\section*{Absolute stability of a planar front, inferred from growth rates}

\subsection*{Premises and conventions}

A planar solidification front moves at the constant speed $V$ in the direction $+z$ into a binary melt. Concentrations are mole fractions, and both phases have the same number of atoms per volume. Solute diffuses in the melt with coefficient $D$ and is immobile in the solid. Far ahead the melt has concentration $C_0$. At the front the solid takes up $k$ times the liquid concentration, with $0<k<1$, and the liquidus slope is $m<0$. Both $k$ and $m$ are constants.

The temperature is uniform and is not changed by a disturbance of the front. The front is in local equilibrium and has isotropic interfacial energy $\gamma$. Its capillary coefficient is $\Gamma=\gamma T_m/L_v$, where $T_m$ is the melting temperature of the pure solvent and $L_v$ its latent heat per volume. Stability means decay of every infinitesimal sinusoidal disturbance $\zeta=\varepsilon\,e^{\sigma t}\cos qx$ with $q=2\pi/\lambda>0$.

\subsection*{Results}

\textbf{Threshold.} The front is stable at every wavelength when $V$ exceeds
\begin{equation}
V_a=\frac{|m|\,C_0(1-k)\,D}{k^2\,\Gamma},
\label{eq:va}
\end{equation}
and it is unstable at long wavelengths when $V<V_a$.

\textbf{Straight line for growth rates.} Define, for a mode with real $\sigma\ge 0$,
\begin{equation}
\kappa=\frac{qD}{V},\qquad s=\frac{\sigma D}{V^2},\qquad
u=\sqrt{\tfrac14+\kappa^2+s}-\tfrac12,\qquad y=1-\frac{u^2}{\kappa^2}.
\label{eq:defs}
\end{equation}
Modes of all wavelengths at one speed then lie on the line
\begin{equation}
y=a+b\,u,\qquad a=\frac{V}{V_a},\qquad b=\frac{a}{k}.
\label{eq:line}
\end{equation}
Two growth rates at known $V$ and $D$ therefore determine
\begin{equation}
b=\frac{y_2-y_1}{u_2-u_1},\quad a=y_1-b\,u_1,\quad
V_a=\frac Va,\quad k=\frac ab,\quad
\Gamma=\frac{|m|C_0D}{V}\,\frac{b(b-a)}{a}.
\label{eq:inverse}
\end{equation}

\textbf{Cutoff.} For $V<V_a$ the unstable wavelengths are those above
\begin{equation}
\lambda_c=\frac{2\pi D}{V\sqrt{u_c(1+u_c)}},\qquad
u_c=\frac{-(a+b)+\sqrt{(b-a)^2+4b}}{2b}.
\label{eq:cutoff}
\end{equation}

\subsection*{Inverse problem}

A model melt of silicon with 10 percent germanium solidifies at 2 m/s. Its diffusion coefficient is assumed to be 10⁻⁸ m$^2$/s, and its liquidus slope is assumed to have the magnitude 250 K per unit mole fraction. Weak corrugations of set wavelength are imposed on the front, and their growth rates are read off. The following readings are made up for this exercise and rounded as data are. Each has an independent standard error of 4 × 10⁵ s$^{-1}$.

\begin{center}
\begin{tabular}{lll}
Reading & $\lambda$ (nm) & $\sigma$ (s$^{-1}$)\\
1 & 200 & 4.26 × 10⁷\\
2 & 50 & 4.39 × 10⁷\\
3 & 100 & 6.55 × 10⁷
\end{tabular}
\end{center}

Find $V_a$, $k$ and $\Gamma$ from readings 1 and 2, and test the model with reading 3.

\textbf{Solution.} Equation (\ref{eq:defs}) turns the first two readings into these points:

\begin{center}
\begin{tabular}{lllll}
Reading & $\kappa$ & $s$ & $u$ & $y$\\
1 & 0.1571 & 0.1065 & 0.1174 & 0.4415\\
2 & 0.6283 & 0.1098 & 0.3686 & 0.6558
\end{tabular}
\end{center}

The line through them has intercept $a=$ 0.341 and slope $b=$ 0.853. Equation (\ref{eq:inverse}) gives the parameters of the model. Their standard errors follow from the error formula derived below.

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error\\
$V_a$ (m/s) & 5.86 & 0.21\\
$k$ & 0.400 & 0.030\\
$\Gamma$ (K\,nm) & 160 & 27
\end{tabular}
\end{center}

The speed of 2 m/s lies below $V_a$, so the planar front is unstable. By (\ref{eq:cutoff}) the unstable wavelengths are those above 40.5 nm. Since $V_a$ is proportional to $C_0$ at fixed $k$, $m$, $D$ and $\Gamma$, the same speed would be the threshold for a model melt with 3.41 percent germanium.

For reading 3 the inferred line predicts a growth rate of 6.58 × 10⁷ s$^{-1}$. It differs from the reading by less than the standard error of one reading.

The growth rate passes through a maximum between the wavelengths of readings 2 and 3. The curve shows $\sigma$ against $\lambda$ for the inferred $a$ and $b$, with $V=$ 2 m/s and $D=$ 10⁻⁸ m$^2$/s held fixed. Readings 1 and 2 determine it, reading 3 tests it, and it crosses zero at the cutoff $\lambda_c$, below which the corrugations decay.

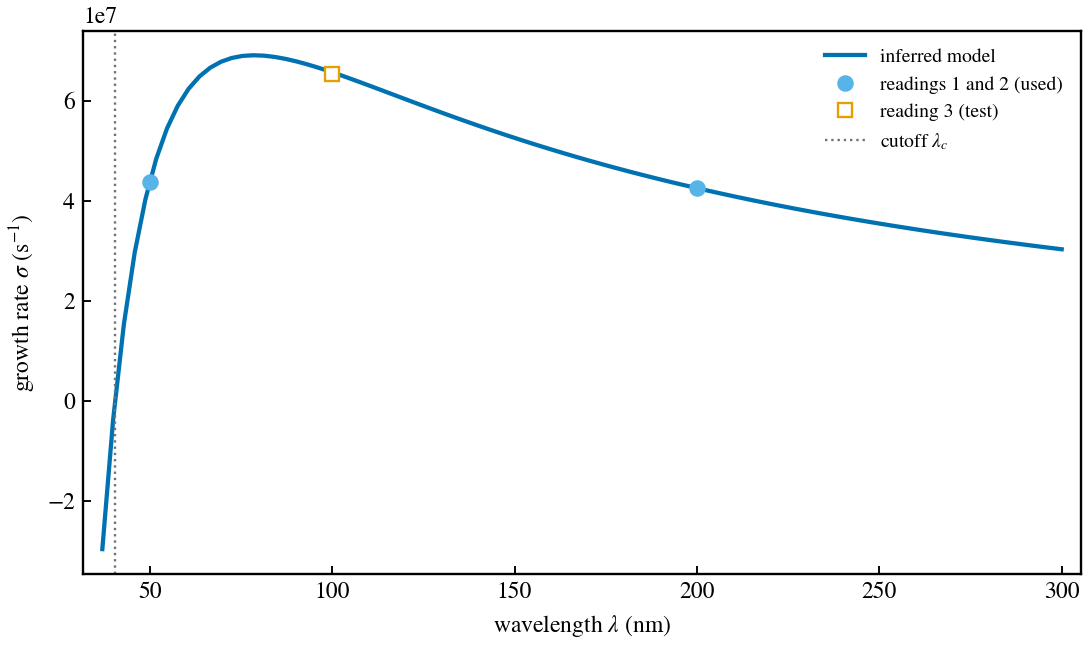

\subsection*{Proof of the threshold}

\textbf{Steady state.} In the frame of the front the melt obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\nabla^2C+V\frac{\partial C}{\partial z}.
\label{eq:diff}
\end{equation}
The steady solution is $C=C_0+\Delta C\,e^{-Vz/D}$ with $\Delta C=C_0(1-k)/k$. It gives the liquid concentration $C_0/k$ at the front, so the solid has concentration $C_0$.

\textbf{Disturbed state.} Add $\varepsilon A\,e^{\sigma t-pz}\cos qx$ to $C$. Equation (\ref{eq:diff}) requires
\begin{equation}
\sigma=D(p^2-q^2)-Vp,
\label{eq:p}
\end{equation}
and decay far ahead requires $\operatorname{Re}p>0$. Curvature is counted positive where the solid bulges into the melt, so to first order it equals $q^2\zeta$. The Gibbs--Thomson law reads $T=T_m+mC_i-\Gamma q^2\zeta$, where $C_i$ is the liquid concentration at the front. Because $T$ is undisturbed, $C_i$ changes by $-(\Gamma q^2/|m|)\,\zeta$. This change is the sum of the displacement along the steady profile and the added field, hence
\begin{equation}
A=\frac{V\Delta C}{D}-\frac{\Gamma q^2}{|m|}.
\end{equation}

Conservation of solute at the front is $(1-k)C_i\,v_n=-D\,\partial C/\partial n$, with $v_n$ the normal speed. The slope of the front enters this equation in second order, so $n$ may be replaced by $z$. The terms of first order in $\varepsilon$ are
\begin{equation}
\sigma\Delta C-(1-k)V\frac{\Gamma q^2}{|m|}=-\frac{V^2\Delta C}{D}+DpA.
\end{equation}
Inserting $A$ gives
\begin{equation}
\sigma\Delta C=V\Delta C\left(p-\frac VD\right)-\frac{\Gamma q^2}{|m|}\bigl[Dp-(1-k)V\bigr].
\label{eq:disp}
\end{equation}

\textbf{Reduction to a quadratic.} Let $u=pD/V-1$, and set
\begin{equation}
b=\frac{\Gamma V}{|m|\Delta C\,D},\qquad a=kb=\frac{V}{V_a}.
\end{equation}
The last equality is (\ref{eq:va}). Equations (\ref{eq:p}) and (\ref{eq:disp}) become
\begin{equation}
s=u^2+u-\kappa^2,\qquad s=u-\kappa^2(a+bu),
\label{eq:pair}
\end{equation}
and their difference is
\begin{equation}
u^2+b\kappa^2u-\kappa^2(1-a)=0.
\label{eq:quad}
\end{equation}

\textbf{Stability for $V>V_a$.} Suppose a mode has $\operatorname{Re}s\ge0$ and $\kappa>0$. Put $r=u+\tfrac12$. The first equation of (\ref{eq:pair}) gives $r^2=\tfrac14+\kappa^2+s$, so $(\operatorname{Re}r)^2\ge\operatorname{Re}r^2>\tfrac14$. Decay far ahead means $\operatorname{Re}r>-\tfrac12$, which leaves $\operatorname{Re}r>\tfrac12$ and thus $\operatorname{Re}u>0$. For $a>1$, however, the linear and constant coefficients of (\ref{eq:quad}) are both positive. Its roots are then either both negative or a complex pair with negative real part. No such mode exists, and every disturbance decays.

\textbf{Instability for $V<V_a$.} For $a<1$ the product of the roots of (\ref{eq:quad}) is negative, so both are real and one is positive. As $\kappa\to0$ the positive root tends to $\kappa\sqrt{1-a}$. By (\ref{eq:pair}) $s$ has the same leading term and is positive. This proves the threshold.

\textbf{Cutoff.} At $s=0$ the pair (\ref{eq:pair}) gives $\kappa^2=u(1+u)$ and $(1+u)(a+bu)=1$. The left side of the second equation rises with $u$ from the value $a<1$ at $u=0$, so there is one positive solution, the $u_c$ of (\ref{eq:cutoff}). As $\kappa\to\infty$ the positive root of (\ref{eq:quad}) tends to $(1-a)/b$, and $s$ becomes negative. Since $s$ is continuous in $\kappa$, positive at small $\kappa$ and zero at one value of $\kappa$, the growing modes are those with $\lambda>\lambda_c$.

\subsection*{Proof of the inversion and its errors}

Division of (\ref{eq:quad}) by $\kappa^2$ yields $1-u^2/\kappa^2=a+bu$, which is (\ref{eq:line}). For real $s\ge0$ the condition $\operatorname{Re}u>0$ selects the root $u$ written in (\ref{eq:defs}). Two points fix $a$ and $b$. Solving the definition of $b$ for $\Gamma$, with $k=a/b$, gives (\ref{eq:inverse}).

The speed, the wavelengths, $C_0$ and $m$ are taken as free of error. Let the growth rates change by $\delta\sigma_i$ and the diffusion coefficient by $\delta D$. Since $\kappa\propto D$ and $s\propto\sigma D$, point $i$ leaves the original line by $e_i=\delta y_i-b\,\delta u_i$, where
\begin{equation}
e_i=-w_i\frac{D\,\delta\sigma_i}{V^2}+g_i\frac{\delta D}{D},\qquad
w_i=\frac{2u_i/\kappa_i^2+b}{1+2u_i},\qquad
g_i=\frac{2u_i^2}{\kappa_i^2}-w_i(2\kappa_i^2+s_i).
\label{eq:e}
\end{equation}
The line through the shifted points has
\begin{equation}
\delta a=\frac{u_2e_1-u_1e_2}{u_2-u_1},\qquad
\delta b=\frac{e_2-e_1}{u_2-u_1}.
\label{eq:dab}
\end{equation}
Differentiating the logarithms of (\ref{eq:inverse}) gives
\begin{align}
\frac{\delta V_a}{V_a}&=-\frac{\delta a}{a},\qquad
\frac{\delta k}{k}=\frac{\delta a}{a}-\frac{\delta b}{b},\\
\frac{\delta\Gamma}{\Gamma}&=\frac{\delta D}{D}
+\left(\frac1b+\frac1{b-a}\right)\delta b
-\left(\frac1a+\frac1{b-a}\right)\delta a .
\end{align}

\textbf{Errors of the readings.} Set $\delta D=0$. For independent readings with equal standard error $\tau$, the squares of the two contributions add. For the threshold this gives
\begin{equation}
\frac{\Delta V_a}{V_a}=\frac{D\tau}{V^2}\,
\frac{\sqrt{(u_2w_1)^2+(u_1w_2)^2}}{a\,|u_2-u_1|},
\end{equation}
and the same addition applied to $\delta k$ and $\delta\Gamma$ gives the other standard errors in the table. The relative errors are 3.6 percent for $V_a$, 7.6 percent for $k$ and 17 percent for $\Gamma$. Reading 1 supplies 99.6 percent of the variance of $V_a$, so a more precise $V_a$ calls first for a better growth rate at the longer wavelength.

\textbf{Error of the assumed $D$.} Set $\delta\sigma_i=0$. To first order, an increase of $D$ by 1 percent changes the inferred $V_a$ by −0.16 percent, $k$ by 2.6 percent and $\Gamma$ by −5.8 percent. With these data the threshold speed is less sensitive to the assumed diffusion coefficient than either $k$ or $\Gamma$.